Dear colleague,

A charge-free dielectric between your metal and a uniformly doped semiconductor moves the line of $1/C^2$ against $V$ without tilting it. Here is that shift, worked as a problem for Ti on n-Ge with a TiO$_2$ interlayer.

\section*{Problem}

A planar Ti contact is separated from n-Ge by a TiO$_2$ layer of thickness $d=1\,\mathrm{nm}$, at $T=300\,\mathrm{K}$. The static relative permittivity of Ge is $\varepsilon_s/\varepsilon_0=16.2$ (compiled value, Ioffe Institute). Take three assumed parameters: a donor density $N_D=10^{18}\,\mathrm{cm^{-3}}$, a relative permittivity of the layer $\varepsilon_i/\varepsilon_0=20$, and a built-in voltage $V_{bi}=0.3\,\mathrm{V}$. The results therefore belong to this model contact. Suppose that your measurement resolves a voltage intercept to $5\,\mathrm{mV}$.

\begin{itemize}
\item[(a)] Derive the capacitance per unit area $C(V)$ in the depletion approximation, and the slope and intercept of $1/C^2$ against $V$.
\item[(b)] Evaluate the intercept shift, and compare $1/C^2$ with and without the layer at $V=0$, $-0.3\,\mathrm{V}$ and $-0.6\,\mathrm{V}$.
\item[(c)] Still in the depletion approximation, find the difference between the intercept and the zero-bias band bending in the Ge.
\item[(d)] Find the thickness at which the shift reaches your resolution. Then, at the original thickness, give the layer the static relative permittivity of bulk rutile along its $c$ axis, $170$ (compiled value, Crystal data cards), with that axis normal to the contact.
\item[(e)] Find how the thermal tail of the electron density changes the intercept.
\end{itemize}

\section*{Premises and conventions}

The metal is an ideal conductor filling $x<-d$, the layer fills $-d<x<0$, and the Ge fills $x>0$. Both permittivities are constants, and the donors are uniform and fully ionised. There is no charge inside the layer and none in interface states. Holes and any leakage current contribute no space charge, and the electrons in the Ge follow the measuring signal.

The elementary charge is $q>0$. The bias $V$ is applied to the metal relative to the Ge, so that reverse bias is negative, and all of it falls between the metal and the neutral Ge. The electrostatic potential $\phi$ is zero in the neutral Ge and equals $V-V_{bi}$ at the metal. Thus $V_{bi}$ is the total zero-bias drop across layer and semiconductor together, and the bands are flat at $V=V_{bi}$. We take $V<V_{bi}$, and we compare contacts with and without the layer at the same $V_{bi}$ and $N_D$.

\section*{Solution}

\textbf{(a) The line and its intercept.} In the depletion approximation the charge density is $qN_D$ for $0<x<W$ and zero beyond. The Ge then holds the charge $Q=qN_DW$ per unit area, and the metal holds $-Q$. Poisson's equation $\phi''=-qN_D/\varepsilon_s$, with $\phi=\phi'=0$ at $x=W$, gives
\begin{equation}
\phi(x)=-\frac{qN_D}{2\varepsilon_s}(W-x)^2,\qquad
\psi\equiv-\phi(0)=\frac{qN_DW^2}{2\varepsilon_s}=\frac{Q^2}{2q\varepsilon_sN_D},
\label{eq:psi}
\end{equation}
where $\psi$ is the band bending expressed in volts.

Since the layer and its interface with the Ge carry no charge, the displacement is continuous at $x=0$ and constant across the layer. The field there has magnitude $Q/\varepsilon_i$, and the layer takes the voltage $V_i=Qd/\varepsilon_i$. The two drops add:
\begin{equation}
V_{bi}-V=\psi+V_i=\frac{Q^2}{2q\varepsilon_sN_D}+\frac{Qd}{\varepsilon_i}.
\label{eq:balance}
\end{equation}
The capacitance is the change of the metal's charge with bias, $C=-dQ/dV$. Differentiating Eq.~\eqref{eq:balance} with respect to $Q$ gives the series law
\begin{equation}
\frac{1}{C}=\frac{Q}{q\varepsilon_sN_D}+\frac{d}{\varepsilon_i}
=\frac{W}{\varepsilon_s}+\frac{d}{\varepsilon_i}.
\label{eq:series}
\end{equation}
Now square it and group the terms that contain $Q$:
\begin{equation}
\frac{1}{C^2}=\frac{2}{q\varepsilon_sN_D}
\left[\frac{Q^2}{2q\varepsilon_sN_D}+\frac{Qd}{\varepsilon_i}\right]
+\left(\frac{d}{\varepsilon_i}\right)^2 .
\end{equation}
By Eq.~\eqref{eq:balance} the bracket is $V_{bi}-V$, so the cross term of the square is taken up by the voltage across the layer. Hence
\begin{equation}
\frac{1}{C^2}=S\,(V_{bi}-V)+\left(\frac{d}{\varepsilon_i}\right)^2,\qquad
S=\frac{2}{q\varepsilon_sN_D}.
\label{eq:line}
\end{equation}
The slope $-S$ contains neither $d$ nor $\varepsilon_i$, so the donor density that you extract from it is unchanged. The layer adds the constant $(d/\varepsilon_i)^2$, and the line extrapolates to zero at the apparent built-in voltage
\begin{equation}
V_0=V_{bi}+\Delta V,\qquad
\Delta V=\frac{(d/\varepsilon_i)^2}{S}=\frac{q\varepsilon_sN_Dd^2}{2\varepsilon_i^2}.
\label{eq:shift}
\end{equation}

To find the depletion width, introduce $\ell=\varepsilon_sd/\varepsilon_i$, the thickness of Ge with the same capacitance as the layer. Then $\Delta V=qN_D\ell^2/(2\varepsilon_s)$, and completing the square in Eq.~\eqref{eq:balance} gives
\begin{equation}
V_0-V=\frac{qN_D}{2\varepsilon_s}(W+\ell)^2,\qquad
W=\sqrt{\ell^2+\frac{2\varepsilon_s(V_{bi}-V)}{qN_D}}-\ell .
\label{eq:width}
\end{equation}

\textbf{(b) Numbers.} In SI units the data are $\varepsilon_s=1.43 \times 10^{-10}\,\mathrm{F/m}$, $\varepsilon_i=1.77 \times 10^{-10}\,\mathrm{F/m}$ and $qN_D=1.60 \times 10^{5}\,\mathrm{C/m^3}$. They give $\ell=0.810\,\mathrm{nm}$ and $d/\varepsilon_i=5.65\,\mathrm{m^2/F}$. With $1\,\mathrm{C}=1\,\mathrm{F\,V}$,
\begin{equation}
S=\frac{2}{(1.60 \times 10^{5}\,\mathrm{C/m^3})(1.43 \times 10^{-10}\,\mathrm{F/m})}
=8.70 \times 10^{4}\,\mathrm{m^4\,F^{-2}\,V^{-1}},
\end{equation}
and the intercept shift is
\begin{equation}
\Delta V=\frac{31.9\,\mathrm{m^4\,F^{-2}}}{8.70 \times 10^{4}\,\mathrm{m^4\,F^{-2}\,V^{-1}}}
=0.366\,\mathrm{mV}.
\end{equation}
This is less than a tenth of your resolution.

The table takes $W$ from Eq.~\eqref{eq:width} and $1/C^2$ from the series law, Eq.~\eqref{eq:series}; the bare contact has $d=0$. The last column reproduces the constant of Eq.~\eqref{eq:line} at each bias.

\begin{center}
\begin{tabular}{ccccc}
\hline
$V$ & $W$, with layer & $1/C^2$, with layer & $1/C^2$, bare & difference\\
(V) & (nm) & ($\mathrm{m^4/F^2}$) & ($\mathrm{m^4/F^2}$) & ($\mathrm{m^4/F^2}$)\\
\hline
$0$ & $22.4$ & $26140.1$ & $26108.2$ & $31.9$\\
$-0.3$ & $32.0$ & $52248.3$ & $52216.4$ & $31.9$\\
$-0.6$ & $39.3$ & $78356.5$ & $78324.6$ & $31.9$\\
\hline
\end{tabular}
\end{center}

\textbf{(c) Intercept and band bending.} At zero bias the width is $W_0=22.4\,\mathrm{nm}$. Equation~\eqref{eq:psi} gives the band bending $\psi_0=279.8\,\mathrm{mV}$, and the layer takes the remainder of $V_{bi}$, namely $V_i=qN_DW_0d/\varepsilon_i=20.2\,\mathrm{mV}$. Setting $V=0$ in Eq.~\eqref{eq:width} relates the intercept to the band bending:
\begin{equation}
V_0=\left(\sqrt{\psi_0}+\sqrt{\Delta V}\right)^2,\qquad
V_0-\psi_0=2\sqrt{\psi_0\,\Delta V}+\Delta V .
\label{eq:bending}
\end{equation}
The term $2\sqrt{\psi_0\,\Delta V}$ equals $V_i$. It is of first order in $d$, whereas $\Delta V$ is of second order, and their ratio is $V_i/\Delta V=2W_0/\ell=55.3$. In the depletion approximation, which omits the electron tail of part (e), the intercept $V_0$ therefore lies above the band bending by $20.6\,\mathrm{mV}$, which exceeds your resolution although $\Delta V$ does not. 

\textbf{(d) Thickness and permittivity.} By Eq.~\eqref{eq:shift} the shift scales as $N_D(d/\varepsilon_i)^2$. At fixed doping and permittivity it reaches your resolution at the thickness
\begin{equation}
d_*=1\,\mathrm{nm}\times\sqrt{\frac{5\,\mathrm{mV}}{0.366\,\mathrm{mV}}}
=3.69\,\mathrm{nm}.
\end{equation}
With the rutile permittivity and the original thickness, the model gives instead
\begin{equation}
\Delta V=0.366\,\mathrm{mV}\times\left(\frac{20}{170}\right)^2
=0.00507\,\mathrm{mV}.
\end{equation}
For either permittivity, a resolvable change of the intercept on inserting the $1\,\mathrm{nm}$ layer cannot come from $\Delta V$ alone. It would require a change of $V_{bi}$ itself or a departure from the premises.

The scaling of the shift with thickness, Eq.~\eqref{eq:shift}, is plotted for both permittivities at $N_D=10^{18}\,\mathrm{cm^{-3}}$. With the assumed $\varepsilon_i/\varepsilon_0=20$, $\Delta V$ grows as $d^2$ and crosses your resolution at $d_*=3.69\,\mathrm{nm}$, whereas with the rutile value it stays below the resolution over the whole range shown. The top curve is the difference $V_0-\psi_0$ of part (c), for the assumed permittivity and $V_{bi}=0.3\,\mathrm{V}$; it grows nearly in proportion to $d$ and passes the resolution at a much smaller thickness.

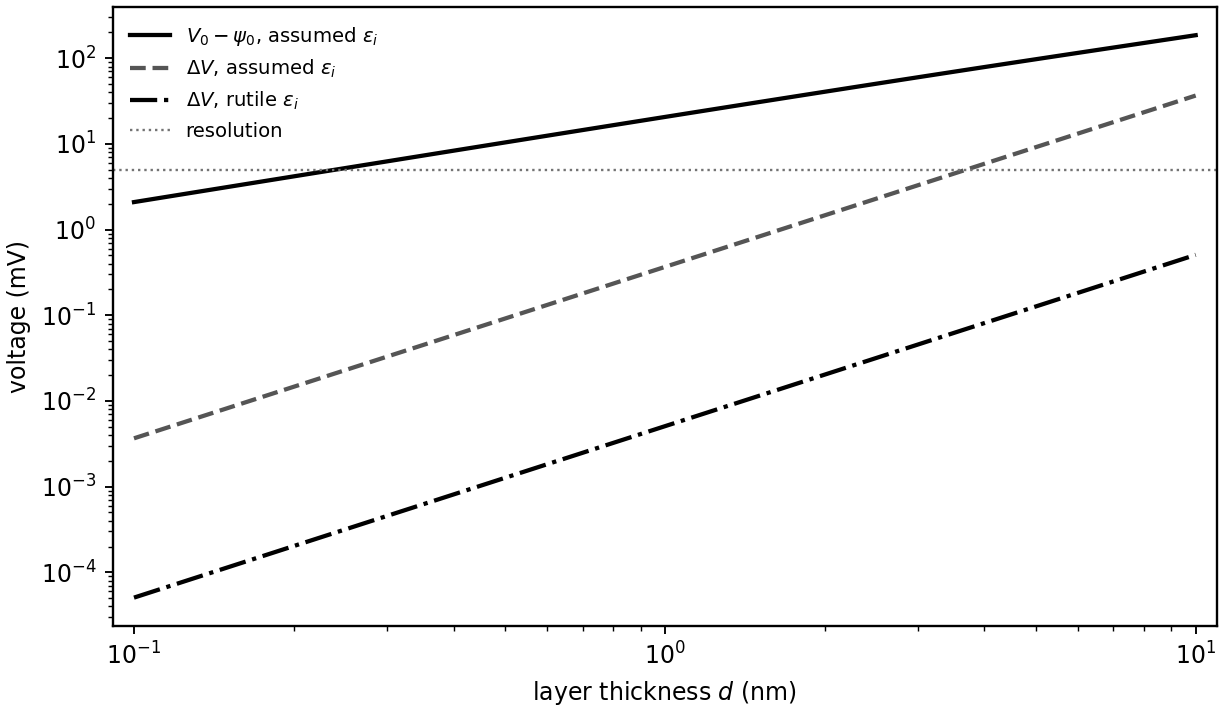

\textbf{(e) The electron tail.} Return to the assumed permittivity, and replace the sharp depletion edge by Boltzmann electrons with a flat quasi-Fermi level in the Ge. With $u=-\phi$ and $V_T=k_BT/q=25.9\,\mathrm{mV}$, their density is $N_De^{-u/V_T}$, and Poisson's equation becomes
\begin{equation}
u''=\frac{qN_D}{\varepsilon_s}\left(1-e^{-u/V_T}\right).
\end{equation}
Multiply by $u'$, integrate from the neutral Ge to the interface, and use Gauss's law, $Q=\varepsilon_s|u'(0)|$:
\begin{equation}
Q^2=2q\varepsilon_sN_D\left(\psi-V_T+V_Te^{-\psi/V_T}\right).
\label{eq:tail}
\end{equation}
The balance $V_{bi}-V=\psi+Qd/\varepsilon_i$ still holds, and its derivative with respect to $Q$ is now
\begin{equation}
\frac{1}{C}=\frac{Q}{q\varepsilon_sN_D\left(1-e^{-\psi/V_T}\right)}+\frac{d}{\varepsilon_i}.
\label{eq:tailC}
\end{equation}
For $\psi\gg V_T$ we drop the exponentials, so that $\psi=V_T+Q^2/(2q\varepsilon_sN_D)$. This restores Eq.~\eqref{eq:balance}, and with it the line of Eq.~\eqref{eq:line}, with $V_{bi}-V_T$ in place of $V_{bi}$.

The dropped exponential is largest where $\psi$ is smallest, which in your bias range is at $V=0$. Solving the balance there with the full Eqs.~\eqref{eq:tail} and \eqref{eq:tailC} puts $1/C^2$ above the new line by $0.93\,\mathrm{m^4/F^2}$, less than a twentieth of the constant added by the layer.

On the new line, with intercept $V_0'$, Eq.~\eqref{eq:bending} holds with $V_0'$ in place of $V_0$ and $\psi_0-V_T$ in place of $\psi_0$. With the tail, the zero-bias band bending is therefore $\psi_0=V_T+(\sqrt{V_0'}-\sqrt{\Delta V})^2=280.7\,\mathrm{mV}$. The line has the same slope and the same shift $\Delta V$ from the layer as before, and the thermal term lowers its intercept below this band bending, to
\begin{equation}
V_0'=V_{bi}-V_T+\Delta V
=\left(300.00-25.85+0.37\right)\mathrm{mV}
=274.51\,\mathrm{mV}.
\end{equation}